REVERSIBLE LIGAND EXCHANGE: COVERAGE AS A FUNCTION OF A PRESSURE RATIO

The annotated statement: for the surface equilibrium OH + MLₙ ⇌ OMLₙ₋₁ + HL on independent sites, the saturated coverage is θ = Kr/(1 + Kr), with r = p(MLₙ)/p(HL). At fixed temperature and fixed r it does not depend on total pressure.

[1] Beside “OH + MLₙ ⇌ OMLₙ₋₁ + HL”: what a site can be

The surface carries N sites. Each site is in one of two states: an unreacted hydroxyl, OH, or a converted group, OMLₙ₋₁. Molecular adsorption, groups bound through two oxygens and every other surface species are excluded by premise. The coverage θ is the number of converted sites divided by N, so the fraction of remaining hydroxyls is 1 − θ.

Coverage here refers to sites, not to geometric area. θ = 1 means that every site in the count has reacted. If the sites have areal density σ, the metal bound per area is σθ, because each converted site holds one metal atom.

Write p_M for p(MLₙ) and p_H for p(HL). Both gases are ideal and share the temperature T of the surface. Until comment 7, the gas is a reservoir: conversion of the surface does not change p_M or p_H.

[2] Beside “independent sites”: what is assumed about energies

Let f₀ be the free energy of a site in the OH state and f₁ that of a site in the OMLₙ₋₁ state. Each includes the binding energy and the internal motions of the group. Independence means that f₀ and f₁ are the same for every site and do not depend on the states of the neighbours. They are also taken to depend on temperature alone, not on gas pressure.

The number of ways to distribute converted groups over the surface is not part of f₀ or f₁. It enters in comment 4, once.

[3] Beside “K”: where the standard pressure goes

The chemical potential per molecule of an ideal gas is

μ_M = μ_M° + k_BT ln(p_M/p°)
μ_H = μ_H° + k_BT ln(p_H/p°)

with one standard pressure p° for both. Converting one specified site replaces f₀ by f₁, removes one MLₙ from the gas and adds one HL. The free-energy change is therefore

Δg = f₁ − f₀ + μ_H − μ_M.

Insert the two chemical potentials and collect the standard terms:

Δg = Δg° + k_BT ln(p_H/p°) − k_BT ln(p_M/p°)
Δg° = f₁ − f₀ + μ_H° − μ_M°.

The two logarithms combine, and p° cancels:

Δg = Δg° − k_BT ln(p_M/p_H) = Δg° − k_BT ln r.

Define K = exp(−Δg°/k_BT). Then

exp(−Δg/k_BT) = Kr.

K is dimensionless and depends on temperature alone. A different choice of p° shifts μ_M° and μ_H° by equal amounts, so it leaves Δg° and K unchanged. The cause is the stoichiometry: one gas molecule is consumed and one is released.

[4] Beside “θ = Kr/(1 + Kr)”: the count behind the formula

Take a specified set of j converted sites. Relative to the fully hydroxylated surface, its free energy is jΔg, since the sites are independent and the reservoir keeps μ_M and μ_H fixed. Its Boltzmann weight is

exp(−jΔg/k_BT) = xʲ, with x = Kr.

There are C(N, j) ways to choose j sites out of N, where C(N, j) is the binomial coefficient. The sum of all weights is, by the binomial theorem,

Z = Σⱼ C(N, j) xʲ = (1 + x)ᴺ, with j running from 0 to N.

The mean number of converted sites is the weighted average of j. Since x d(xʲ)/dx = j xʲ, differentiation supplies the factor j:

⟨j⟩ = (x/Z) dZ/dx = x · N(1 + x)ᴺ⁻¹/(1 + x)ᴺ = Nx/(1 + x).

Division by N gives

θ = x/(1 + x) = Kr/(1 + Kr).

No large-N approximation was used. Rearrangement gives the mass-action form:

1 − θ = 1/(1 + Kr)
θ/(1 − θ) = Kr
K = θp_H/[(1 − θ)p_M].

The factor 1 − θ thus comes from counting two-state sites. It needs no separate postulate about surface activities.

[5] Beside “saturated”: a plateau need not be a full surface

Give the two directions first-order rate laws. An OH site converts at rate k_f p_M, and a converted site returns to OH at rate k_r p_H. Then

dθ/dt = k_f p_M(1 − θ) − k_r p_H θ.

At equilibrium the right side vanishes, so θ/(1 − θ) = (k_f/k_r)r. Agreement with comment 4 for every r requires k_f/k_r = K.

For constant pressures, collect the terms in θ:

dθ/dt = k_f p_M − λθ, with λ = k_f p_M + k_r p_H.

The stationary value is

θ_eq = k_f p_M/λ = Kr/(1 + Kr),

where the last step divides numerator and denominator by k_r p_H. Subtracting the stationary equation gives d(θ − θ_eq)/dt = −λ(θ − θ_eq). Starting from a fully hydroxylated surface,

θ(t) = θ_eq[1 − exp(−λt)].

Saturation means λt ≫ 1: a longer exposure at the same two pressures then changes the coverage little. The plateau reached is θ_eq, which is below 1 for every finite r. A flat uptake curve therefore shows that forward and reverse rates balance. It does not show that the hydroxyls have been used up.

[6] Beside “independent of total pressure”: what is held fixed

Let the total pressure be P and the mole fractions y_M and y_H, with any remainder an inert gas. Then p_M = y_M P and p_H = y_H P, so

r = y_M/y_H.

P has cancelled. Compressing the mixture at fixed composition leaves θ_eq unchanged. So does dilution with an inert gas, because it lowers y_M and y_H by the same factor.

The rate does change. Since k_r = k_f/K,

λ = k_f p_M[1 + 1/(Kr)].

At fixed r, multiplying both pressures by s multiplies λ by s. At fixed composition, raising the total pressure brings the plateau sooner, and the ratio sets its height.

Changing one partial pressure alone is a different operation, because r then changes. Differentiate with respect to ln r:

dθ/d(ln r) = Kr/(1 + Kr)² = θ(1 − θ).

The product θ(1 − θ) is largest at θ = 1/2, where Kr = 1. The plateau is most sensitive to the ratio there, with slope 1/4. Solving for the ratio gives

r = θ/[K(1 − θ)].

To move the plateau from one tenth to nine tenths, r must rise by a factor of 81, whatever the value of K.

The equal number of gas molecules on the two sides is essential. Consider instead isolated pairs of hydroxyls, each pair either unreacted or bridged:

2 OH + MLₙ ⇌ O₂MLₙ₋₂ + 2 HL.

With standard free-energy change Δg₂° and K₂ = exp(−Δg₂°/k_BT), the steps of comment 3 now give a weight

x₂ = K₂(p_M/p°)/(p_H/p°)² = K₂ r p°/p_H.

The bridged fraction of pairs is x₂/(1 + x₂). At fixed r it falls when both pressures rise together, because a factor 1/p_H survives. Pressure independence thus belongs to the one-for-one exchange, not to ligand exchange in general.

[7] Beside “r”: the ratio is the one at the surface, at the end

The reaction itself makes HL. If the gas is not a reservoir, the feed ratio cannot simply be inserted into the formula. The balance of forward and reverse rates involves the final pressures at the surface.

Take a closed vessel with inert walls and uniform temperature. Initially it holds aN molecules of MLₙ, no HL, and N hydroxyl sites, with N large enough for fluctuations to be ignored. When a fraction θ has reacted, N(a − θ) molecules of MLₙ and Nθ molecules of HL are in the gas. They share one volume and one temperature, so

r = (a − θ)/θ.

Insert this into θ/(1 − θ) = Kr and multiply by θ(1 − θ):

θ² = K(1 − θ)(a − θ).

The volume has dropped out. For a given number of molecules per site, the final coverage again does not depend on the vessel pressure.

To solve, collect powers of θ:

(1 − K)θ² + K(1 + a)θ − Ka = 0.

The discriminant is K²(1 + a)² + 4Ka(1 − K) = K²(1 − a)² + 4Ka. Writing the quadratic formula with the root in the denominator avoids division by 1 − K:

θ = 2Ka/{K(1 + a) + √[K²(1 − a)² + 4Ka]}.

The sign is fixed as follows. A physical solution lies between 0 and the smaller of 1 and a. On that interval θ² rises from zero while K(1 − θ)(a − θ) falls to zero, so the two curves cross once. The plus sign gives the smallest positive root: with the minus sign the denominator is either smaller and positive, or negative, or zero at K = 1, where the equation is linear. The smallest positive root is therefore the crossing sought.

Two cases show the effect of the by-product. For one precursor molecule per site, a = 1 and

θ = √K/(1 + √K).

For a → ∞ at fixed K, the square root approaches Ka and θ → 1. Because θ ≤ 1, the final ratio r = a/θ − 1 is at least a − 1, so it grows without bound with the dose and takes θ = Kr/(1 + Kr) to 1.

A flowing gas that holds p_M constant and keeps p_H = 0 at the surface gives the same end point. The rate equation becomes dθ/dt = k_f p_M(1 − θ), so θ → 1 for any K > 0. While p_M is held constant above zero, an incomplete plateau in this model therefore requires HL that persists at the surface.

[8] Beside the end of the pulse: why the purge need not erase the coverage

As both pressures go to zero, the ratio r may take any value, and the equilibrium formula alone does not tell what remains. The rate equation does. Suppose MLₙ has gone and some HL lingers. Then

dθ/dt = −k_r p_H(t)θ.

Separate the variables and integrate from the start of the purge, where θ = θ_s:

θ_end = θ_s exp[−k_r ∫p_H dt].

The loss is governed by the HL exposure, the integral of pressure over time. If HL disappears together with MLₙ, the integral is zero and θ_end = θ_s. The coverage is then frozen at the value reached in the pulse, since the model contains no other route back to OH.

[9] Beside the formula, with numbers: TiCl₄ and HCl on hydroxylated titania

Here MLₙ is TiCl₄ and HL is HCl:

OH + TiCl₄ ⇌ OTiCl₃ + HCl.

The surface is a model of hydroxylated titania with the two site states of comment 1. Its temperature is 500 K. The gas is a reservoir with p(TiCl₄) = 5 Pa and p(HCl) = 20 Pa. The standard free-energy change is an assumed Δg° = −100 meV per site, and the areal density of reactive hydroxyls is an assumed σ = 2 nm⁻². The results below belong to this model.

First, the equilibrium constant:

K = exp(−Δg°/k_BT) = 10.2.

Second, the pressure ratio and its product with K:

r = p(TiCl₄)/p(HCl) = 0.250
Kr = 2.55.

Third, the saturated coverage and the titanium bound per area:

θ = Kr/(1 + Kr) = 0.718
σθ = 1.44 nm⁻².

Now raise both partial pressures tenfold. The ratio is still 0.250, and the coverage is still 0.718. By comment 6, λ is ten times larger, so the plateau is approached ten times faster.

Finally, return to the first pressures and double p(HCl) alone. The ratio halves, and

θ = 0.560
σθ = 1.12 nm⁻².

If the purge leaves no HCl exposure, and the following water step restores the same σ without removing titanium, σθ is also the titanium added per cycle. In this model the extra HCl lowers the growth per cycle by 22.0 percent, although the TiCl₄ pressure is unchanged and both exposures are saturated.

Saturated coverage θ is plotted against the pressure ratio r on a logarithmic scale, with the temperature fixed at 500 K and Δg° at −100 meV. The curve is steepest at half coverage and flattens towards 1 at large r. Doubling p(HCl) alone moves the surface down the curve, from θ = 0.718 at r = 0.250 to θ = 0.560 at r = 0.125.

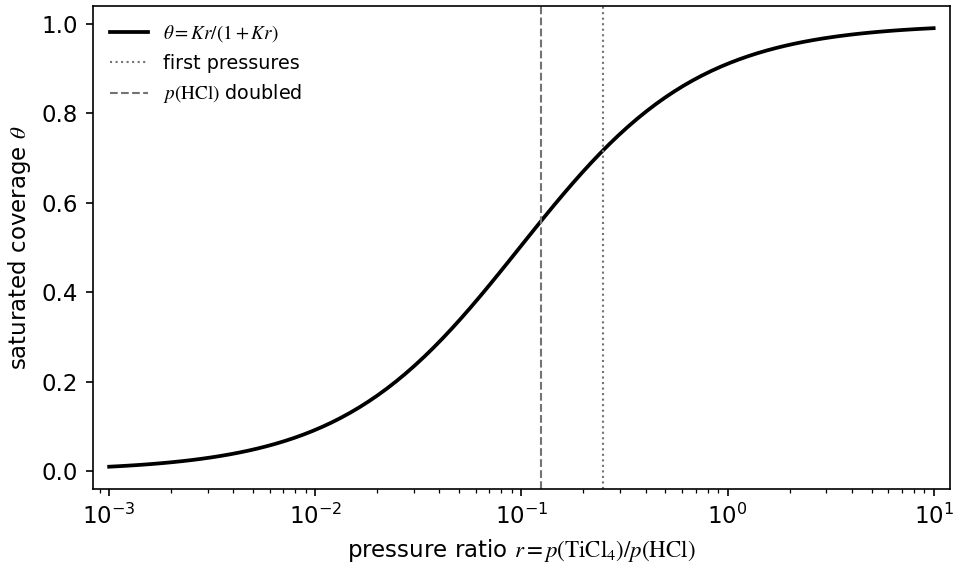

